Repeated SiNx masks in GaN on sapphire: how reactions between threads shift the saturation floor

1. The masking cycle and its floor

A threading dislocation, or thread, is a dislocation line that runs up through a growing layer and ends on its surface. The thread density is the number of such ends per unit area of the growth plane.

Consider a GaN layer on sapphire whose growth is interrupted repeatedly to deposit a porous SiNx mask in situ. One cycle has three stages: the mask is deposited, GaN grows through its pores and coalesces into a closed film, and a GaN spacer of thickness h is grown on that film. Let ρ₀ be the density that arrives at the first mask, σₙ the density just after the nth coalescence, and ρₙ the density at the top of the nth spacer. Masking and coalescence are treated as a single step with no thickness of its own.

The saturation law rests on three premises.

P1. Each mask transmits a fraction t of the threads that reach it, with 0 < t < 1. This fraction is the same for every mask and does not depend on the density.

P2. Each coalescence creates g new threads per unit area, with g > 0. This number is also the same in every cycle and independent of the density.

P3. Threads do not react with one another in the spacer, so their number is conserved there.

P1 and P2 give the density above the nth mask:

σₙ = tρₙ₋₁ + g.   (1)

P3 enters at the next step, where it sets ρₙ = σₙ. Write Lₙ for the density obtained under all three premises. It obeys the linear recursion Lₙ = tLₙ₋₁ + g with L₀ = ρ₀. After n cycles the original threads have met n masks, and those created in cycle j have met n − j masks. Adding the survivors gives a geometric series:

Lₙ = tⁿρ₀ + g(1 − tⁿ)/(1 − t) = F + tⁿD,   (2)

where

F = g/(1 − t),   D = ρ₀ − F.

We take ρ₀ > F throughout. Then Lₙ falls with every cycle and stays above F, so F is a floor that no number of masks can beat. At the floor the mask removes (1 − t)F threads per unit area, and coalescence puts the same number back.

In what follows P1 and P2 are kept and P3 is dropped.

2. A rate law for reactions in the spacer

Two threads that meet can annihilate, which removes two, or fuse into a single thread, which removes one. To count such meetings we replace P3 by the following model.

(a) Every thread is inclined to the growth direction, so that its end moves sideways by s dz when the layer grows by dz. The slope s is the same for all threads, including those formed by fusion.

(b) The positions of the ends and the directions of their sideways motion are uniformly random and uncorrelated at every height.

(c) An encounter occurs when two ends come within a capture distance r. Encounters are counted pair by pair, which presumes a dilute population, πr²ρ ≪ 1, where ρ is the local density.

(d) An encounter removes ν threads on average, with 0 < ν ≤ 2. The spacer creates no threads.

Take two ends whose directions of motion differ by an angle φ. Their relative displacement per unit thickness is 2s sin(φ/2). Averaging over φ from 0 to 2π gives the mean relative slope

w = (1/2π) ∫ 2s sin(φ/2) dφ = 4s/π.

Seen from a second end, a given end sweeps a strip of width 2r and mean length w dz. It therefore has 2rwρ dz encounters in the thickness dz. Multiplying by ρ counts every encounter twice, once for each partner, so the number of encounters per unit area is rwρ² dz. Each removes ν threads, and hence

dρ/dz = −Kρ²,   K = νrw = 4νrs/π.   (3)

The reaction coefficient K is a length. Equation (3) states that 1/ρ grows with height at the constant rate K. Across one spacer,

1/ρₙ = 1/σₙ + k,   k = Kh.   (4)

The quantity k is an area, and it carries the whole effect of the spacer. Solving (4) for ρₙ gives

ρₙ = σₙ/(1 + kσₙ).   (5)

Together with (1), this yields the recursion that replaces the linear one:

ρₙ = (tρₙ₋₁ + g)/[1 + k(tρₙ₋₁ + g)].   (6)

P3 is the case k = 0. Within a single spacer it amounts to neglecting kσₙ against 1. Over many cycles the losses accumulate, and the next section adds them up.

3. The first correction

Define the deficit dₙ = Lₙ − ρₙ, the amount by which the linear law overestimates the density. Subtracting (1) from the linear recursion gives Lₙ − σₙ = tdₙ₋₁. By (5), the spacer then removes σₙ − ρₙ = kσₙ²/(1 + kσₙ). The sum of these two differences is

dₙ = tdₙ₋₁ + kσₙ²/(1 + kσₙ),   d₀ = 0.   (7)

The first term is the part of the earlier deficit that passes through the mask. The second is the fresh loss in the nth spacer. Neither can be negative, so dₙ ≥ 0 and σₙ ≤ Lₙ in every cycle.

The deficit is of first order in k. To that order we may replace σₙ by Lₙ in the second term and its denominator by 1. Then dₙ ≈ kSₙ, where

Sₙ = tSₙ₋₁ + Lₙ²,   S₀ = 0.

Unrolling this recursion gives Sₙ = Σ tⁿ⁻ʲLⱼ², with j running from 1 to n. From (2), Lⱼ² = F² + 2FDtʲ + D²t²ʲ. The first and third terms give geometric series, while the middle term contributes the same amount for every j. The result is

Sₙ = F²(1 − tⁿ)/(1 − t) + 2FDntⁿ + D²tⁿ⁺¹(1 − tⁿ)/(1 − t),   (8)

and the corrected density is

ρₙ ≈ Lₙ − kSₙ.   (9)

The two replacements presume that kLⱼ ≪ 1 and kSⱼ ≪ Lⱼ in the cycles concerned. Both enlarge the loss term in (7), so dₙ ≤ kSₙ whatever the size of k. The linear law and its first correction therefore bracket the solution of (6):

Lₙ − kSₙ ≤ ρₙ ≤ Lₙ.   (10)

The terms of (8) that contain D, and with it the starting density, vanish as n grows. The first term tends to F²/(1 − t). The limiting density ρ∞ is thus, to first order,

ρ∞ ≈ F(1 − ε),   ε = kF/(1 − t) = Khg/(1 − t)².   (11)

This is the first correction to the floor. It is negative, and its relative size is the single dimensionless number ε.

The two factors in ε can be read off separately. Near the floor, one spacer removes a fraction kF of the threads, to first order. A newly created thread crosses its first spacer with certainty, a second with probability t, a third with probability t², and so on, which makes 1/(1 − t) spacers on average. The product is the chance that a thread is lost by reaction before a mask stops it. The condition for using P3 at the floor is therefore ε ≪ 1, which is stricter than kF ≪ 1 by the factor 1/(1 − t).

4. The floor to all orders, and the error of the first correction

A limiting density must reproduce itself under (6). Setting ρₙ = ρₙ₋₁ = ρ∞ and clearing the denominator gives

ktρ∞² + (1 − t + kg)ρ∞ − g = 0.

Put y = ρ∞/F and divide by g = (1 − t)F. Since kF = ε(1 − t), the equation becomes

εty² + [1 + ε(1 − t)]y − 1 = 0.   (12)

The product of its two roots is negative, so one root is positive. The left side equals −1 at y = 0 and ε at y = 1, so for ε > 0 that root lies between 0 and 1. It is

y = 2/[b + √(b² + 4εt)],   b = 1 + ε(1 − t).   (13)

To compare it with (11), rearrange (12) as

1 − y = εy(1 − t + ty).

Both y and 1 − t + ty are below 1, so 1 − y < ε. Subtracting each side from ε and factorising gives

y − (1 − ε) = ε(1 − y)(1 + ty).

On the right, 1 − y is positive and below ε, and 1 + ty is below 1 + t. Hence

0 < y − (1 − ε) < (1 + t)ε².   (14)

For small ε, 1 − y approaches ε and y approaches 1, so the upper limit in (14) is also the next term of the series:

y = 1 − ε + (1 + t)ε² + O(ε³).

The first correction thus overstates the lowering of the floor, by less than (1 + t)ε² in units of F.

5. The approach to the new floor

Let σ∞ = tρ∞ + g be the limiting density just above a mask, and define

A = 1 + kσ∞,   eₙ = ρₙ − ρ∞.

Here eₙ is the excess over the new floor, and e₀ is positive because ρ₀ > F > ρ∞. For any two densities σ and σ′ entering a spacer, (5) gives the difference of the outgoing densities as

σ/(1 + kσ) − σ′/(1 + kσ′) = (σ − σ′)/[(1 + kσ)(1 + kσ′)].   (15)

Choose σ = σₙ and σ′ = σ∞. Their difference is teₙ₋₁, so

eₙ = teₙ₋₁/[A(A + kteₙ₋₁)].

A positive excess stays positive and shrinks in each cycle by at least the factor

λ = t/A².   (16)

The density therefore falls steadily to ρ∞ and stays above it. A stack with a mask in every cycle still saturates when threads react. Since λ < t, the excess decays faster than in the linear law, and to first order λ ≈ t(1 − 2kF).

The recursion for the excess is linear in its reciprocal:

1/eₙ = 1/(λeₙ₋₁) + kA.

Summing the geometric series and inverting gives the solution of (6) for any k:

ρₙ = ρ∞ + λⁿe₀/[1 + Be₀(1 − λⁿ)],   B = kt/[A(1 − λ)].   (17)

For k = 0 we have ρ∞ = F, λ = t and B = 0, and (17) reduces to (2).

6. Size of the correction in a model stack

Take a model of a GaN layer on sapphire with in situ SiNx masks. All of the following values are assumed parameters, and the results belong to this model.

Starting density: ρ₀ = 3.0 × 10⁹ cm⁻²
Mask transmission: t = 0.3
Threads created per coalescence: g = 2.0 × 10⁸ cm⁻²
Spacer thickness: h = 2 µm
Capture distance: r = 50 nm
Sideways slope: s = 0.2
Threads removed per encounter: ν = 1

The linear law puts the floor at F = 2.86 × 10⁸ cm⁻². Equation (3) gives K = 12.7 nm, and so k = 2.55 × 10⁻¹⁰ cm². The highest density in any spacer is σ₁ = 1.10 × 10⁹ cm⁻². There the diluteness measure of premise (c) is πr²σ₁ = 0.086, which is below one tenth.

At the floor, the first-order loss in one spacer is kF = 0.0728, and a thread crosses on average 1/(1 − t) = 1.43 spacers. Their product is

ε = 0.104.

The first correction thus lowers the floor by 10.4 percent, to 2.56 × 10⁸ cm⁻². The full root (13) is y = 0.908, which gives ρ∞ = 2.59 × 10⁸ cm⁻², a lowering of 9.18 percent. The two values of the floor differ by 0.0121 in units of F, inside the bound (1 + t)ε² = 0.0140 of (14). The decay factor of the excess changes from t = 0.3 to λ = 0.262.

The table follows the stack cycle by cycle. Densities are in cm⁻², and the last column is the deficit dₙ as a percentage of Lₙ.

n | linear law (2) | first order (9) | full recursion (6) | deficit
1 | 1.10 × 10⁹ | 7.92 × 10⁸ | 8.59 × 10⁸ | 21.9
2 | 5.30 × 10⁸ | 3.66 × 10⁸ | 4.10 × 10⁸ | 22.6
3 | 3.59 × 10⁸ | 2.77 × 10⁸ | 2.98 × 10⁸ | 16.9
4 | 3.08 × 10⁸ | 2.59 × 10⁸ | 2.70 × 10⁸ | 12.4
5 | 2.92 × 10⁸ | 2.56 × 10⁸ | 2.62 × 10⁸ | 10.3
6 | 2.88 × 10⁸ | 2.56 × 10⁸ | 2.60 × 10⁸ | 9.6

In every row the full value lies between the other two, as (10) requires. In the first two cycles the relative deficit is more than twice its value at the floor, because the fraction lost in a spacer rises with the density that enters it. For the first spacer the expansion parameter is kσ₁ = 0.280, and by (7) the first-order deficit there is too large by the factor 1 + kσ₁.

According to (11), ε is proportional to the spacer thickness. With the other parameters unchanged, the floor varies as follows.

h in µm | ε | ρ∞/F to first order | ρ∞/F from (13)
0.5 | 0.0260 | 0.974 | 0.975
2 | 0.104 | 0.896 | 0.908
5 | 0.260 | 0.740 | 0.804
10 | 0.520 | 0.480 | 0.680

Because 1 − y < ε, the floor lies within a fraction δ of F whenever

h ≤ δ(1 − t)²/(Kg).   (18)

For a tolerance of 5 percent, this admits spacers up to 0.96 µm in the model stack.

How thick can the spacer be before the first correction stops describing the floor? The plot shows ρ∞/F against h at fixed t = 0.3, g = 2.0 × 10⁸ cm⁻² and K = 12.7 nm, with the full root (13) lying between the first-order line 1 − ε and the upper limit from (14). The line stays close to the root up to about h = 2 µm, where ε = 0.104, but in thicker spacers it increasingly overstates the lowering, because the true floor falls ever more slowly.

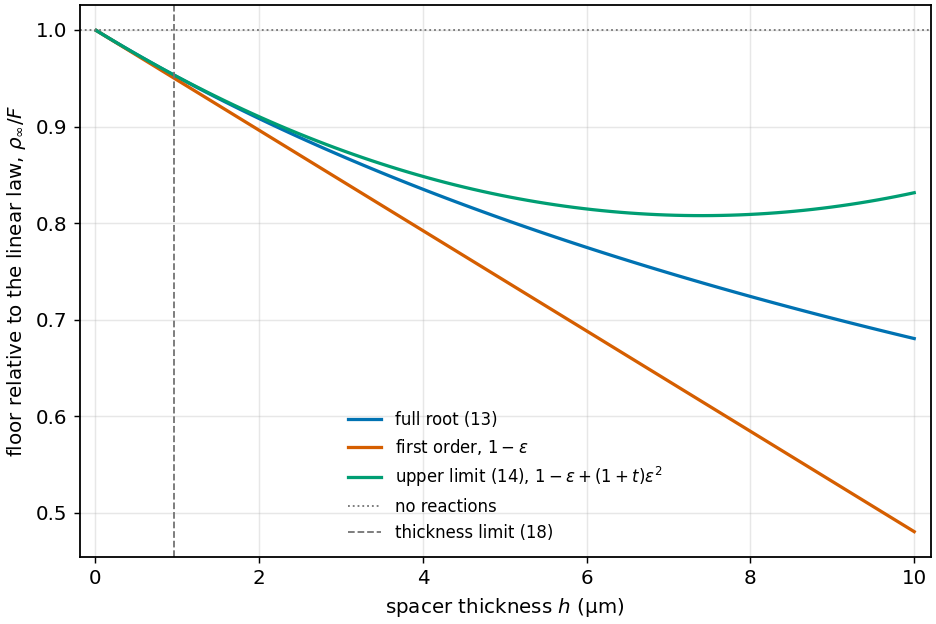

The transmission enters ε through the factor 1/(1 − t)². A leakier mask with an assumed t = 0.7, at the same g and with h = 2 µm, has ε = 0.566. Its floor from (13) is 30.8 percent below its own linear value g/(1 − t).

7. The effect on parameters inferred from densities

Under P3, each drop in density is t times the preceding drop. Three successive densities then determine t and g. With reactions, (15) applied to σₙ and σₙ₊₁ gives the ratio of successive drops as

qₙ = (ρₙ − ρₙ₊₁)/(ρₙ₋₁ − ρₙ) = t/[(1 + kσₙ)(1 + kσₙ₊₁)].   (19)

As the density falls, this ratio rises towards λ. A ratio that changes from cycle to cycle is therefore incompatible with P1, P2 and P3 taken together.

Suppose the linear law is fitted to ρ₀, ρ₁ and ρ₂ of the model stack. It returns an apparent transmission q₁ = 0.210 in place of 0.3, so it credits the mask with threads that were lost in the spacer. The apparent creation term is ρ₁ − q₁ρ₀ = 2.30 × 10⁸ cm⁻², which is larger than g. Dividing it by 1 − q₁ predicts a floor of 2.91 × 10⁸ cm⁻², which is 12 percent above ρ∞.

The densities at the bottom and top of one spacer separate the two effects. By (4), 1/ρₙ − 1/σₙ equals k, independently of t and g. With k known, (4) converts each ρₙ into σₙ, and (1) is again a straight line with slope t and intercept g.

8. When to stop masking

The change of density across a mask and its coalescence follows from (1):

σₙ − ρₙ₋₁ = (1 − t)(F − ρₙ₋₁).   (20)

This relation does not contain k. A mask lowers the density if the arriving density exceeds F, and raises it if the arriving density is below F. Under P3 the stack stays above F, so every further mask brings some gain. With reactions the stack tends to ρ∞ < F and must cross F after a finite number of cycles. From then on each mask adds more threads than it stops, and the spacer removes the surplus. The quantity g/(1 − t) thus becomes the break-even density for one more mask.

To locate the crossing, put Δ = F − ρ∞ and set the excess in (17) equal to Δ. Solving for λⁿ and taking logarithms gives

n× = ln[e₀(1 + BΔ)/(Δ(1 + Be₀))]/ln(1/λ).   (21)

The first whole number above n× is the first cycle that ends below F. In the model stack n× = 3.29, so the density is below F after cycle 4.

Now fix the total thickness at N spacers, and allow a mask to be inserted or omitted beneath each one. Both the mask step (1) and the spacer step (5) are increasing functions of the incoming density. A lower density at any level therefore leads to a lower density at the top, whatever is chosen in between. The best sequence is obtained by taking the lower outgoing density at each site: insert a mask while the arriving density exceeds F, and omit it afterwards. If m masks are followed by growth without masks, (4) gives the final density

ρ(top) = ρₘ/[1 + (N − m)kρₘ].   (22)

For N = 8 in the model stack, a thickness of 16 µm, growth with no masks ends at 4.22 × 10⁸ cm⁻². A mask beneath every spacer gives 2.60 × 10⁸ cm⁻². Stopping after 4 masks gives 2.12 × 10⁸ cm⁻², which is 18 percent lower than the fully masked stack and lies below both F and ρ∞.

Under P1, P2 and the reaction premises (a) to (d), ρ∞ is thus the floor of a stack that is masked in every cycle. It does not limit a stack in which masking stops, because the source g is then absent and (22) continues to fall as N increases.